\section*{Stray inductance in a direct flash-lamp discharge}

\textbf{Student.} A capacitor discharging straight through a flash lamp is supposed to give its largest current at the instant the switch closes. But the current was zero just before, and in a loop with any inductance it cannot jump. Where did the derivation lose that?

\textbf{Lecturer.} In one term of the loop equation. Fix the premises first. A constant capacitance $C$ is charged to $V_0$, and the switch closes at $t=0$. Let $V$ be the capacitor voltage and $I\ge 0$ the current leaving it. From $t=0$ on, the lamp voltage is $K_0\sqrt{I}$ with constant $K_0$, and the loop has no other resistance. With a series inductance $L$,
\begin{equation}\label{eq:loop}
L\frac{dI}{dt}+K_0\sqrt{I}=V,\qquad C\frac{dV}{dt}=-I .
\end{equation}
The assumption you are attacking is $L=0$. It turns the first equation into $I=V^2/K_0^2$. The second then reads $d(1/V)/dt=1/(K_0^2C)$, and so
\begin{equation}\label{eq:ideal}
V=\frac{V_0}{1+t/s},\qquad P=\frac{P_0}{(1+t/s)^3},\qquad U=\frac{E_0}{(1+t/s)^2},\qquad s=\frac{K_0^2C}{V_0}.
\end{equation}
Here $P=K_0I^{3/2}$ is the electrical power into the lamp and $U$ is the energy not yet delivered to it. The initial values are $I_0=V_0^2/K_0^2$, $P_0=V_0I_0$ and $E_0=CV_0^2/2$. Setting $L=0$ removes two things: the voltage $L\,dI/dt$ and the initial condition $I(0)=0$. We shall restore both and keep the other premises.

\textbf{Student.} Then I need to know what $L$ has to be small against. The lamp has no fixed resistance from which to build a time constant.

\textbf{Lecturer.} Scale the equations. Put $x=t/s$, $v=V/V_0$ and $y=\sqrt{I/I_0}$, so that $y$ is the lamp voltage in units of $V_0$ and $P/P_0=y^3$. Equations~\eqref{eq:loop} become
\begin{equation}\label{eq:scaled}
2\varepsilon y\frac{dy}{dx}=v-y,\qquad \frac{dv}{dx}=-y^2,\qquad v(0)=1,\quad y(0)=0,
\end{equation}
with the single parameter
\begin{equation}\label{eq:eps}
\varepsilon=\frac{\tau}{s}=\frac{LV_0^2}{K_0^4C},\qquad \tau=\frac{LI_0}{V_0}=\frac{LV_0}{K_0^2}.
\end{equation}
The time $\tau$ is what the current would need to reach $I_0$ at its initial slope $V_0/L$. Our expansion will take $\varepsilon\ll1$ as its premise. At fixed $L$, $C$ and $V_0$, halving $K_0$ divides $s$ by four and multiplies $\tau$ by four, so it multiplies $\varepsilon$ by sixteen.

\textbf{Student.} Before you expand anything: an inductor and a capacitor can ring. If the voltage swings through zero, no small correction will rescue an algebraic tail.

\textbf{Lecturer.} We can exclude that. The discharge starts with $y<4v/3$, and $v\le1$ because the capacitor is losing charge. On the line $y=4v/3$, equations~\eqref{eq:scaled} give
\begin{equation}\label{eq:trap}
\frac{d}{dx}\left(y-\frac{4v}{3}\right)=-\frac{1}{8\varepsilon}+\frac{64}{27}v^2 .
\end{equation}
For $\varepsilon<27/512$ this is negative, so the solution cannot cross the line. Then $dv/dx\ge-16v^2/9$, which integrates to $v\ge1/(1+16x/9)>0$. The current cannot return to zero either, since at $I=0$ a positive $V$ makes it rise. Below that value of $\varepsilon$ there is no ringing.

\textbf{Student.} All right. What does the inductor do during the decay?

\textbf{Lecturer.} It opposes the fall of the current, so it holds the lamp voltage above the capacitor voltage. In the term of~\eqref{eq:scaled} that already carries $\varepsilon$, insert the lowest-order relations $y=v$ and $dy/dx=-v^2$. To first order,
\begin{equation}\label{eq:slow}
y=v+2\varepsilon v^3,\qquad \frac{dv}{dx}=-v^2-4\varepsilon v^4 .
\end{equation}
Write $w=1+x$. The second relation says $d(1/v)/dx=1+4\varepsilon v^2$, and in its small term we may put $v=1/w$. Integration gives
\begin{equation}\label{eq:outer}
\frac1v=w+\varepsilon\left(A-\frac4w\right),
\end{equation}
with a constant $A$ still to be found.

\textbf{Student.} That is easy. The capacitor starts at $v=1$, so $A=4$.

\textbf{Lecturer.} That choice contradicts your own objection. Relation~\eqref{eq:slow} has $y$ close to $1$ at $x=0$, whereas the current starts from zero. While it builds up, less charge leaves the capacitor than~\eqref{eq:slow} supposes. The missing charge is of order $I_0\tau=\varepsilon CV_0$, the same order as the correction we are after.

To resolve the rise, use the fast time $\xi=t/\tau=x/\varepsilon$. Since $dv/d\xi=-\varepsilon y^2$, we may put $v=1$ in the equation for $y$ at lowest order. Then
\begin{equation}\label{eq:inner}
2y\frac{dy}{d\xi}=1-y,\qquad \xi=-2y-2\ln(1-y),
\end{equation}
and for large $\xi$ the gap closes as $1-y\simeq e^{-1-\xi/2}$. The missing charge, in units of $I_0\tau$, is
\begin{equation}\label{eq:charge}
\int_0^\infty(1-y^2)\,d\xi=\int_0^1 2y(1+y)\,dy=\frac53 .
\end{equation}
When $\xi$ is large but $x$ is still small, we therefore have $v=1-\varepsilon(\xi-5/3)$, or $1/v=1+x-5\varepsilon/3$. In the same interval~\eqref{eq:outer} gives $1/v=1+x+\varepsilon(A-4)$. The two agree for $A=7/3$.

\textbf{Student.} That fixes the voltage. But the power is no longer $V^3/K_0^2$, and the undelivered energy is no longer all in the capacitor.

\textbf{Lecturer.} Both need their own term. From~\eqref{eq:slow}, $P/P_0=y^3=v^3+6\varepsilon v^5$. The undelivered energy is $U=CV^2/2+LI^2/2$, so $U/E_0=v^2+\varepsilon y^4$. Inserting~\eqref{eq:outer} with $A=7/3$ gives, to first order in $\varepsilon$,
\begin{equation}\label{eq:V}
\frac{V}{V_0}=\frac1w\left[1+\varepsilon\left(\frac{4}{w^2}-\frac{7}{3w}\right)\right],
\end{equation}
\begin{equation}\label{eq:P}
\frac{P}{P_0}=\frac1{w^3}\left[1+\varepsilon\left(\frac{18}{w^2}-\frac{7}{w}\right)\right],
\end{equation}
\begin{equation}\label{eq:U}
\frac{U}{E_0}=\frac1{w^2}\left[1+\varepsilon\left(\frac{9}{w^2}-\frac{14}{3w}\right)\right].
\end{equation}
These hold once the remnant $e^{-1-\xi/2}$ of the rise is small compared with $\varepsilon$, which is ensured by $t\gg\tau\ln(1/\varepsilon)$.

\textbf{Student.} I distrust coefficients obtained by joining two approximations. Does the energy balance?

\textbf{Lecturer.} Check it on both time scales. Since $P_0s=2E_0$, the balance $dU/dt=-P$ requires $d(U/E_0)/dx=-2P/P_0$, and differentiating~\eqref{eq:U} gives $-2$ times~\eqref{eq:P}. During the rise, the lamp receives less than it would at constant power $P_0$. In units of $E_0$ the shortfall is
\begin{equation}\label{eq:short}
2\varepsilon\int_0^\infty(1-y^3)\,d\xi=4\varepsilon\int_0^1y(1+y+y^2)\,dy=\frac{13}{3}\varepsilon .
\end{equation}
Equation~\eqref{eq:U}, continued back to $w=1$, has an excess of $(9-14/3)\varepsilon=13\varepsilon/3$, as required. Your choice $A=4$ would have given an excess of $\varepsilon$ and failed this test.

\textbf{Student.} Yet the voltage correction in~\eqref{eq:V} changes sign. Does the inductor slow the discharge or speed it up?

\textbf{Lecturer.} It does each in turn. The late start leaves extra charge on the capacitor. Afterwards the current exceeds $V^2/K_0^2$ and removes charge faster. The two effects cancel in the voltage at $w=12/7$, that is, at $t=5s/7$. At late times $1/v$ approaches $w+7\varepsilon/3$, which is the inductor-free curve advanced by $7\tau/3$. The brackets in \eqref{eq:V}--\eqref{eq:U} tend to one, so the exponents $-1$, $-3$ and $-2$ of the tail survive.

To measure the pulse length, let $t_f$ be the time at which a fraction $f$ of the energy is still undelivered. Equation~\eqref{eq:U} gives $f^{-1/2}=w-\varepsilon\,[9/(2w)-7/3]$, and solving to first order,
\begin{equation}\label{eq:tf}
t_f=s\left(\frac{1}{\sqrt f}-1\right)+\tau\left(\frac92\sqrt f-\frac73\right).
\end{equation}
The shift is positive for $\sqrt f>14/27$ and negative below that. Half of the energy thus arrives later than without inductance, while nine tenths of it arrive earlier.

\textbf{Student.} For annealing I also want the peak power. At $w=1$ your formula~\eqref{eq:P} gives $P_0(1+11\varepsilon)$. Surely an inductor does not raise the peak.

\textbf{Lecturer.} It lowers it. The point $w=1$ lies outside the range of~\eqref{eq:P}, and the peak needs its own calculation. Let $z=v-y$, the inductor voltage in units of $V_0$. From~\eqref{eq:scaled},
\begin{equation}\label{eq:z}
\frac{dz}{dx}=-y^2-\frac{z}{2\varepsilon y}.
\end{equation}
While the current rises, $z$ falls monotonically from $1$ to $0$. At $z=0$ its slope is negative, so it cannot become positive again. The current therefore has a single maximum, at which $y=v$. Call that common value $1-\delta$. Dividing $dv/dx$ by~\eqref{eq:z} and integrating over the rise gives, with no expansion,
\begin{equation}\label{eq:delta}
\delta=\int_0^1\frac{2\varepsilon y^3}{z+2\varepsilon y^3}\,dz,\qquad \frac{P_{\max}}{P_0}=(1-\delta)^3 .
\end{equation}

\textbf{Student.} The unknown $y$ is still inside the integral.

\textbf{Lecturer.} The integrand increases with $y$, so bounds on $y$ are enough. Define
\begin{equation}\label{eq:J}
J(a)=\int_0^1\frac{a(1-z)^3}{z+a(1-z)^3}\,dz .
\end{equation}
Because $v\le1$, we have $y\le1-z$, and hence $\delta\le J(2\varepsilon)$. It follows that $v\ge b$ throughout the rise, where $b=1-J(2\varepsilon)$, and so $y\ge b-z$. Insert this for $0\le z\le b$, discard the rest of the interval and rescale $z$ by $b$. The result is
\begin{equation}\label{eq:bounds}
b\,J(2\varepsilon b^2)\le\delta\le J(2\varepsilon).
\end{equation}
For small $a$, split the integrand of $J$ into $a/(z+a)$ and a remainder. The first part integrates to $a\ln(1/a)$, up to terms of order $a^2$. The remainder divided by $a$ is bounded and tends to $[(1-z)^3-1]/z$, whose integral is $-11/6$. Thus $J(a)\simeq a\,[\ln(1/a)-11/6]$. The two bounds differ at order $\varepsilon^2\ln^2\varepsilon$, so they share their first-order form, and with $(1-\delta)^3\simeq1-3\delta$,
\begin{equation}\label{eq:peak}
1-\frac{P_{\max}}{P_0}\simeq\varepsilon\left[6\ln\frac{1}{2\varepsilon}-11\right].
\end{equation}
The loss of peak power carries a logarithm that the corrections to the tail lack.

\textbf{Student.} Now give me sizes. Suppose I replace the usual lamp by a wide-bore one with half its $K_0$, and leave the capacitor and wiring alone.

\textbf{Lecturer.} Take a model circuit with assumed values $C=$ 2~mF, $V_0=$ 2000~V and a stray inductance $L=$ 1~$\mu$H. It stores 4~kJ. For the usual lamp assume $K_0^2=$ 1600~V$^2$/A; the wide-bore lamp has a quarter of that square. All the figures below belong to this model. The shifts are the first-order terms of~\eqref{eq:tf}, and the loss of peak power is~\eqref{eq:peak}.

\begin{center}
\begin{tabular}{lcc}
\hline
 & usual lamp & wide-bore lamp \\
\hline
$K_0$ (V\,A$^{-1/2}$) & 40 & 20 \\
$P_0$ (MW) & 5 & 20 \\
$s$ (ms) & 1.60 & 0.400 \\
$\tau$ ($\mu$s) & 1.25 & 5 \\
$\varepsilon$ & 0.00078 & 0.0125 \\
$t_{1/2}$ for $L=0$ (ms) & 0.663 & 0.166 \\
delay of $t_{1/2}$ ($\mu$s) & 1.1 & 4.2 \\
$t_{1/10}$ for $L=0$ (ms) & 3.46 & 0.865 \\
advance of $t_{1/10}$ ($\mu$s) & 1.1 & 4.6 \\
loss of peak power (\%) & 2.2 & 13.9 \\
\hline
\end{tabular}
\end{center}

Both values of $\varepsilon$ are below $27/512$, so neither circuit rings. In both, the remnant of the rise at $t_{1/2}$ is smaller than $\varepsilon^2$, so~\eqref{eq:tf} applies. With the wide-bore lamp, $t_{1/2}$ grows by 2.6\% and $t_{1/10}$ shrinks by 0.53\%. These relative shifts are sixteen times those of the usual lamp. The loss of peak power is larger than either of them, although it has grown by the smaller factor 6.4, because the logarithm decreases as $\varepsilon$ increases.

\textbf{Student.} A loss of 13.9\% is more than ten times $\varepsilon$. Why should I believe a first-order formula that produces it?

\textbf{Lecturer.} You can test it against~\eqref{eq:bounds}, which involves no expansion. Numerical integration for the wide-bore lamp puts $\delta$ between 0.0481 and 0.0548. The loss of peak power then lies between 13.8\% and 15.6\%, and the first-order figure is within two percentage points of both ends. The peak lies between 16.9~MW and 17.2~MW, where the inductor-free law gives 20~MW.

The separation into a fast rise and a slow decay shows in the power into the wide-bore lamp, plotted here against time for $\tau=$ 5~$\mu$s and $s=$ 0.400~ms. The rise $P_0y^3$ from~\eqref{eq:inner} starts from zero and levels off at $P_0$, while the decay~\eqref{eq:P}, valid only after the rise, runs close to the inductor-free law at late times. The two approximations cross above the upper bound of 17.2~MW, so neither gives the peak, which is why it needed its own calculation.

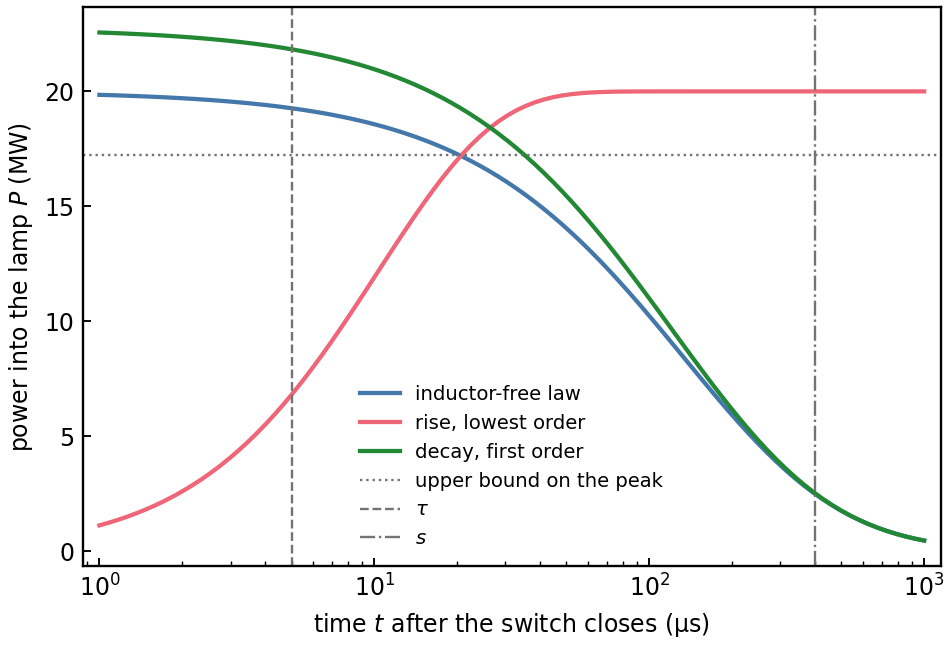

\textbf{Student.} Suppose I must keep the wide-bore lamp, the wiring and the stored energy. Am I then stuck with that loss?

\textbf{Lecturer.} No, because you can still trade voltage for capacitance. Eliminating $C$ from~\eqref{eq:eps} gives
\begin{equation}\label{eq:design}
\varepsilon=\frac{L}{2E_0}\left(\frac{V_0}{K_0}\right)^4 .
\end{equation}
Halve $V_0$ along with $K_0$, and quadruple $C$ to keep $E_0$. Then $\varepsilon$ returns to its value for the usual lamp. Since~\eqref{eq:scaled} contains no other parameter, every relative correction returns with it. The price is a longer, weaker pulse: $s$ becomes 3.20~ms, twice that of the usual lamp, and $P_0$ becomes 2.50~MW, half that of the usual lamp.